# A bcc (001) face as an F model, rebuilt from two columns

Take a model contact metal with a body-centred cubic lattice and a (001) face. Seen from above, corner columns and body-centre columns form one square lattice. Measure column heights $h$ in half lattice constants, so that $h$ is even on corner columns and odd on centre columns. The body-centred solid-on-solid (BCSOS) model has two premises:

- Adjacent columns differ in height by $\pm1$.
- Each diagonal pair of columns in a square of four costs energy $\varepsilon>0$ if its heights differ, and nothing if they agree.

Write $w=e^{-\varepsilon/kT}$, so $0<w<1$ at any finite temperature $T>0$.

## Step 1: one square of columns

**Predict:** going round four columns, how many height patterns are possible, and what does each cost?

The four height changes are $\pm1$ and must sum to zero, which leaves six patterns. In two of them the changes alternate, both diagonals are level, and the weight is 1. In the other four, exactly one diagonal is uneven, and the weight is $w$.

Now draw an arrow on each edge separating adjacent columns, with the higher column on its left. The zero sum means two arrows in and two arrows out at the point where four columns meet. This is the six-vertex rule. The level patterns are the vertices of weight $c$, where the arrows reverse along both lines. The other four are the straight-through vertices of weights $a$ and $b$. Hence

$$a=b=w,\qquad c=1,$$

which is the F model. Its anisotropy parameter is

$$\Delta=\frac{a^2+b^2-c^2}{2ab}=1-\tfrac12e^{2\varepsilon/kT}.$$

## Step 2: a strip two columns wide

Close a row of $N$ columns into a ring, with $N$ even, and stack such rows into a strip. Describe a row by its height steps $s_i=h_{i+1}-h_i=\pm1$. The sum $M=\sum_i s_i$ may be nonzero: then the height has shifted by $M$ after one turn, and $M=2$ is a surface step one lattice constant high running along the strip. $M$ is the same in every row.

Going to the next row, column $i$ changes height by $t_i=\pm1$, so

$$s_i'=s_i+t_{i+1}-t_i .$$

**Predict:** which squares get weight 1, those where $s_i$ survives or those where it reverses?

If $s_i$ survives, $t_{i+1}=t_i$ and one diagonal is uneven: weight $w$. If it reverses, $t_i=s_i$ and $t_{i+1}=-s_i$, and both diagonals are level: weight 1. Successive reversed steps around the ring must therefore alternate in sign. If nothing reverses, all $t_i$ are equal, with two choices of sign.

For $N=2$ the state $(+,+)$ can only survive, in two ways, giving

$$\Lambda_{\rm step}=2w^2 .$$

The level states $(+,-)$ and $(-,+)$ can survive or exchange:

$$\begin{pmatrix}2w^2&1\\1&2w^2\end{pmatrix},\qquad \Lambda_{\rm flat}=2w^2+1,\quad \Lambda_{\rm odd}=2w^2-1 .$$

**Predict:** divide $\Lambda_{\rm odd}$ by $\Lambda_{\rm step}$. Do you recognise the quotient?

$$\frac{\Lambda_{\rm odd}}{\Lambda_{\rm step}}=1-\frac1{2w^2}=\Delta .$$

The parameter of the F model is thus an eigenvalue ratio of a strip two columns wide.

## Step 3: what the ratio compares

On an infinitely long strip with $M=0$, let $\sigma=+1$ for $(+,-)$ and $\sigma=-1$ for $(-,+)$. Multiplication by $\sigma$ turns the even eigenvector into the odd one, so for rows $m$ apart

$$\langle\sigma_0\sigma_m\rangle=\left(\frac{\Lambda_{\rm odd}}{\Lambda_{\rm flat}}\right)^m .$$

A negative ratio means alternating rows, the checkerboard of a level terrace. The weight of a surface step, relative to a level strip, falls by the factor $\Lambda_{\rm step}/\Lambda_{\rm flat}$ per row.

**Predict:** at which $w$ do terrace order and step weight fall at the same rate, with terrace order alternating?

Set $1-2w^2=2w^2$. This gives $w=1/2$, hence $\Delta=-1$ and

$$kT_R=\frac{\varepsilon}{\ln2}.$$

At lower temperature terrace order decays more slowly than step weight. The label $T_R$ is justified in Step 5; the narrow strip has no transition itself, because $\Lambda_{\rm flat}$ exceeds both $|\Lambda_{\rm odd}|$ and $\Lambda_{\rm step}$ at every finite $T>0$ and is smooth in $T$.

## Step 4: numbers, then a wider strip

Assume $\varepsilon=$ 50 meV for the model metal. Then $T_R=$ 837 K. For the two-column strip:

| $T$ (K) | $\Delta$ | $\Lambda_{\rm odd}/\Lambda_{\rm flat}$ | $\Lambda_{\rm step}/\Lambda_{\rm flat}$ |
|---|---|---|---|
| 600 | −2.46 | −0.551 | 0.224 |
| 837 | −1 | −1/3 | 1/3 |
| 1200 | −0.315 | −0.136 | 0.432 |
| 1670 | 0 | 0 | 1/2 |

**Predict:** will the crossing move when the strip is four columns wide?

For $M=2$ there are four states, each with one minus step. Such a state survives with weight $2w^4$, or exchanges its minus step with one of three plus steps with weight $w^2$. The uniform combination has the largest eigenvalue in this sector:

$$\Lambda_{\rm step}^{(4)}=2w^4+3w^2 .$$

For $M=0$, take the difference of the two alternating states $(+,-,+,-)$ and $(-,+,-,+)$. They exchange with weight 1. Each of the other four level states couples to both with equal weight $w^2$, so those contributions cancel:

$$\Lambda_{\rm odd}^{(4)}=2w^4-1 .$$

Compare the two widths:

$$-\Lambda_{\rm odd}-\Lambda_{\rm step}=1-4w^2,$$

$$-\Lambda_{\rm odd}^{(4)}-\Lambda_{\rm step}^{(4)}=(1-4w^2)(1+w^2).$$

The second factor is positive, so the crossing stays at $w=1/2$. Since $1-4w^2=-2w^2(1+\Delta)$, both widths mark $\Delta=-1$.

Strips two and four columns wide are compared through the ratio $-\Lambda_{\rm odd}/\Lambda_{\rm step}$, each with its own eigenvalues, plotted against temperature for $\varepsilon=$ 50 meV. The wider strip gives the smaller ratio below $T_R$ and the larger one above it, but both curves pass through 1 at $T_R=$ 837 K.

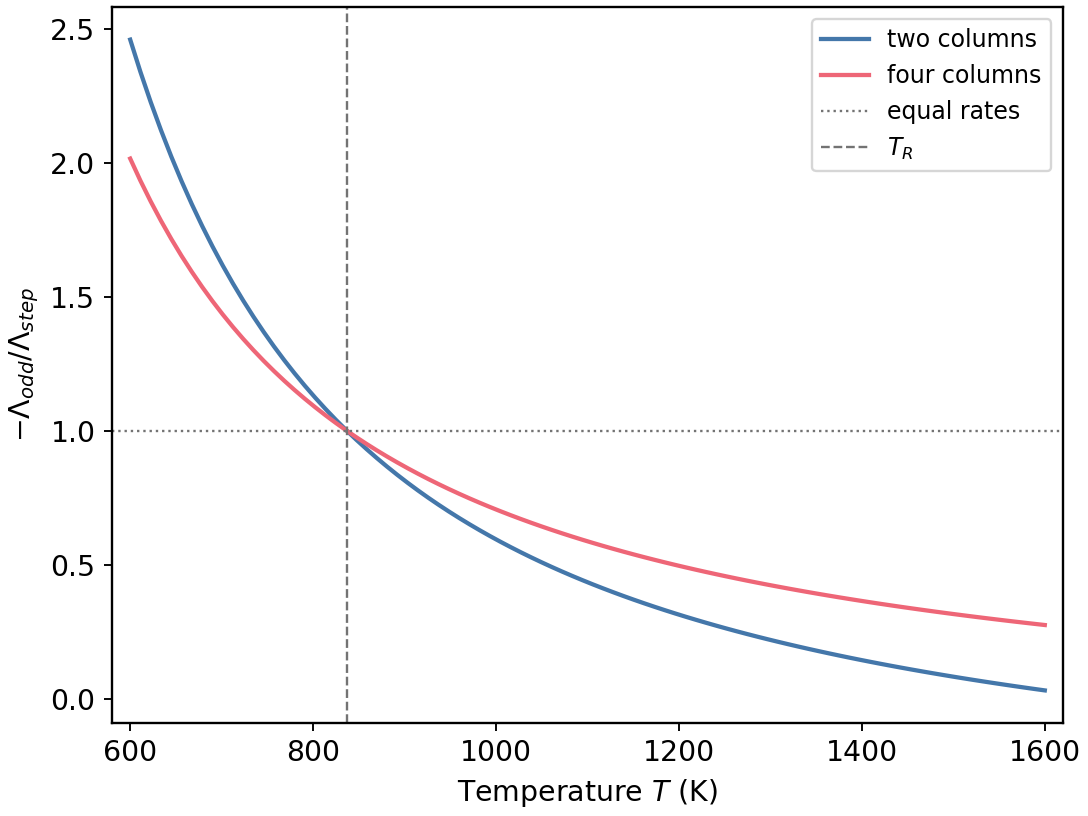

## Step 5: the infinite surface

The small strips locate a crossing; the phases come from a theorem for the infinite F model with $a=b$, $c>a$ and no field favouring a tilt. The variance of the height difference between distant columns stays bounded for $\Delta<-1$, and grows logarithmically with distance for $-1\le\Delta<1/2$. The first case is a smooth surface, the second a rough one. The crossing temperature of both strips is therefore the roughening temperature of the infinite BCSOS surface.

**Predict:** how far does $\Delta$ rise on heating, and where does it pass zero?

As $T\to\infty$, $w\to1$ and $\Delta\to1/2$. Because $\Delta$ increases steadily with $T$, the rough phase covers

$$T_R\le T<\infty\quad\Longleftrightarrow\quad-1\le\Delta<\tfrac12 .$$

The free-fermion condition $a^2+b^2=c^2$ is $\Delta=0$, or $e^{2\varepsilon/kT}=2$. It gives $T=2T_R$, inside the rough phase. In the two-column strip this is where $\Lambda_{\rm odd}$ vanishes: terrace order is lost after a single row.

For the assumed $\varepsilon$, the infinite model surface is smooth at 600 K, where $\Delta=$ −2.46, and rough at 1200 K, where $\Delta=$ −0.315.